NUCLEI LEFT ON A DIELECTRIC AFTER ONE DEPOSITION STEP AND ONE ETCH STEP

1. Premises and conventions

System: Ge nuclei on a flat SiO₂ surface. One deposition step of length t_d is followed at once by one etch step of length t_e.

(a) During deposition, nuclei form at a constant rate J per unit time and per unit total oxide area. Events are independent and uniformly spread over the area. No nuclei form during the etch.
(b) A nucleus is a hemisphere with its flat base on the oxide. It starts with radius zero.
(c) During deposition its radius grows at the constant rate v > 0.
(d) During the etch, each exposed Ge surface element recedes along its normal at the constant rate E > 0. The oxide is not etched.
(e) The layer is dilute: nuclei are treated as isolated. Section 7 turns this into a condition on J, v and t_d.

Time τ is the birth time of a nucleus, counted from the start of deposition, so 0 ≤ τ ≤ t_d. Density N is the mean number of nuclei per unit oxide area. Coverage θ is the mean fraction of oxide area under their bases.

2. Radius of one nucleus

Deposition. A nucleus born at τ grows for the time t_d − τ. By (b) and (c) its radius at the end of deposition is

a(τ) = v (t_d − τ).

Etch. A hemisphere of radius r has volume V = 2πr³/3 and exposed area 2πr². The base touches the oxide and is not exposed. By (d),

dV/dt = −E · 2πr².

The chain rule gives dV/dt = 2πr² dr/dt. Comparing the two,

dr/dt = −E.

The radius therefore falls linearly, whatever its starting value. After the full etch step

r(τ) = v (t_d − τ) − E t_e, if this is positive.

If the right side is zero or negative, the radius has reached zero during the step and the nucleus is gone.

3. Which nuclei survive

The oldest nucleus has τ = 0 and is the largest. Define

R = v t_d − E t_e.

Then r(τ) = R − vτ.

Case R ≤ 0. For every τ > 0, R − vτ < 0. A nucleus born at τ = 0 has R − vτ = R ≤ 0 and is gone too. Hence N = 0 and θ = 0.

Case R > 0. Survival requires R − vτ > 0, that is

0 ≤ τ < R/v.

This window lies inside the deposition step, because R/v = t_d − E t_e/v ≤ t_d. The etch removes the nuclei born last and keeps those born first. R is the radius of the largest survivor.

4. Residual density

Each interval dτ of the survival window supplies J dτ nuclei per unit area. Therefore

N = ∫₀^{R/v} J dτ = J R/v   (R > 0).

The size distribution follows from the same count. Since r = R − vτ, an interval dτ maps onto a radius interval of width |dr| = v dτ. The density per unit radius is

n(r) = J/v for 0 < r < R, and zero for r > R.

Survivors are spread evenly over all radii from 0 to R. Their mean radius is R/2.

5. Residual coverage

An isolated nucleus of radius r covers the area πr². Summing over the distribution,

θ = ∫₀^R πr² (J/v) dr = (πJ/v) · R³/3,

θ = π J R³/(3v)   (R > 0).

The volume left per unit oxide area, which is an equivalent film thickness, follows in the same way:

h = ∫₀^R (2πr³/3)(J/v) dr = π J R⁴/(6v).

6. Consequences

Values before the etch. Setting t_e = 0 gives R = v t_d, so

N_d = J t_d,  θ_d = π J v² t_d³/3.

Residual fractions. Let x = R/(v t_d) = 1 − E t_e/(v t_d). For 0 < x < 1,

N/N_d = x,  θ/θ_d = x³,  h/h_d = x⁴,

where h_d is h at t_e = 0. Because x³ < x, the etch lowers the coverage by a larger factor than the density.

Clearing time. R reaches zero at

t_c = v t_d/E.

For t_e < t_c, R = E (t_c − t_e). Differentiating the results of sections 4 and 5 with dR/dt_e = −E,

dN/dt_e = −J E/v,  dθ/dt_e = −π J E R²/v.

The density falls at a constant rate until clearing. The slope of the coverage tends to zero as R → 0. Close to clearing, a further etch interval thus changes the coverage little while it still removes nuclei at the full rate.

Inversion. Dividing θ by N eliminates J and v:

θ/N = πR²/3,  so  R = √(3θ/(πN)).

A density and a coverage taken after the same etch step fix R. The etch time still needed is R/E.

7. Condition for a dilute layer

Contact is most likely at the end of deposition, when all radii are largest. Take a nucleus of radius a at that moment. Another one, of age s, has radius vs. Their bases overlap if the centres are closer than a + vs. With independent, uniformly spread events, the mean number of overlapping partners is

m(a) = ∫₀^{t_d} J π (a + vs)² ds.

It grows with a, and a ≤ v t_d. Hence

m(a) ≤ π J v² ∫₀^{t_d} (t_d + s)² ds = π J v² · (8 − 1) t_d³/3 = 7θ_d.

The probability of at least one partner cannot exceed the mean number of partners. So a nucleus of any size is isolated with probability at least 1 − 7θ_d. This count includes events that fall on area already covered, since they overlap the nucleus beneath them.

The dilute condition is therefore 7θ_d ≪ 1. It concerns the coverage before the etch, not the smaller coverage after it. Isolated survivors then supply at least the fraction 1 − 7θ_d of both N and θ as given by the formulas.

8. Numerical illustration: Ge nuclei on SiO₂, incomplete etch

Given: t_d = 60 s and t_e = 25 s.
Assumed model parameters: J = 2 × 10⁶ cm⁻² s⁻¹, v = 0.5 nm/s, E = 0.8 nm/s.

Largest radius before the etch: v t_d = 30 nm.
Radius removed: E t_e = 20 nm.
Largest radius left: R = 10 nm.

R is positive, so the etch is incomplete. Survivors were born in the first R/v = 20 s of deposition.

Quantity | before etch | after etch
Density (cm⁻²) | 1.20 × 10⁸ | 4.00 × 10⁷
Coverage | 0.00113 | 4.19 × 10⁻⁵
Equivalent thickness (nm) | 0.0170 | 2.09 × 10⁻⁴

The residual fractions are x = 0.333 for the density and x³ = 0.0370 for the coverage.

Dilute check: 7θ_d = 0.00792, so each nucleus is isolated with probability at least 0.9921.

Clearing time: t_c = 37.5 s. The etch step would have to run R/E = 12.5 s longer to remove all isolated nuclei. These values belong to the model with the assumed J, v and E.

Coverage is reduced more than density, and equivalent thickness more than coverage, at every etch time between zero and t_c; the curves show the three residual fractions against t_e for t_d = 60 s, v = 0.5 nm/s and E = 0.8 nm/s. The density falls along a straight line to zero at t_c, whereas the other two curves flatten as they approach it. The vertical line marks the etch step of 25 s.

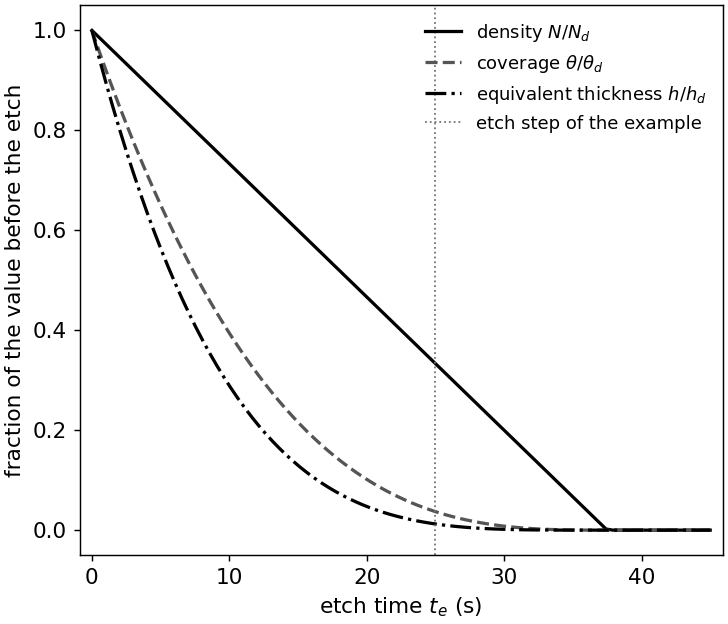

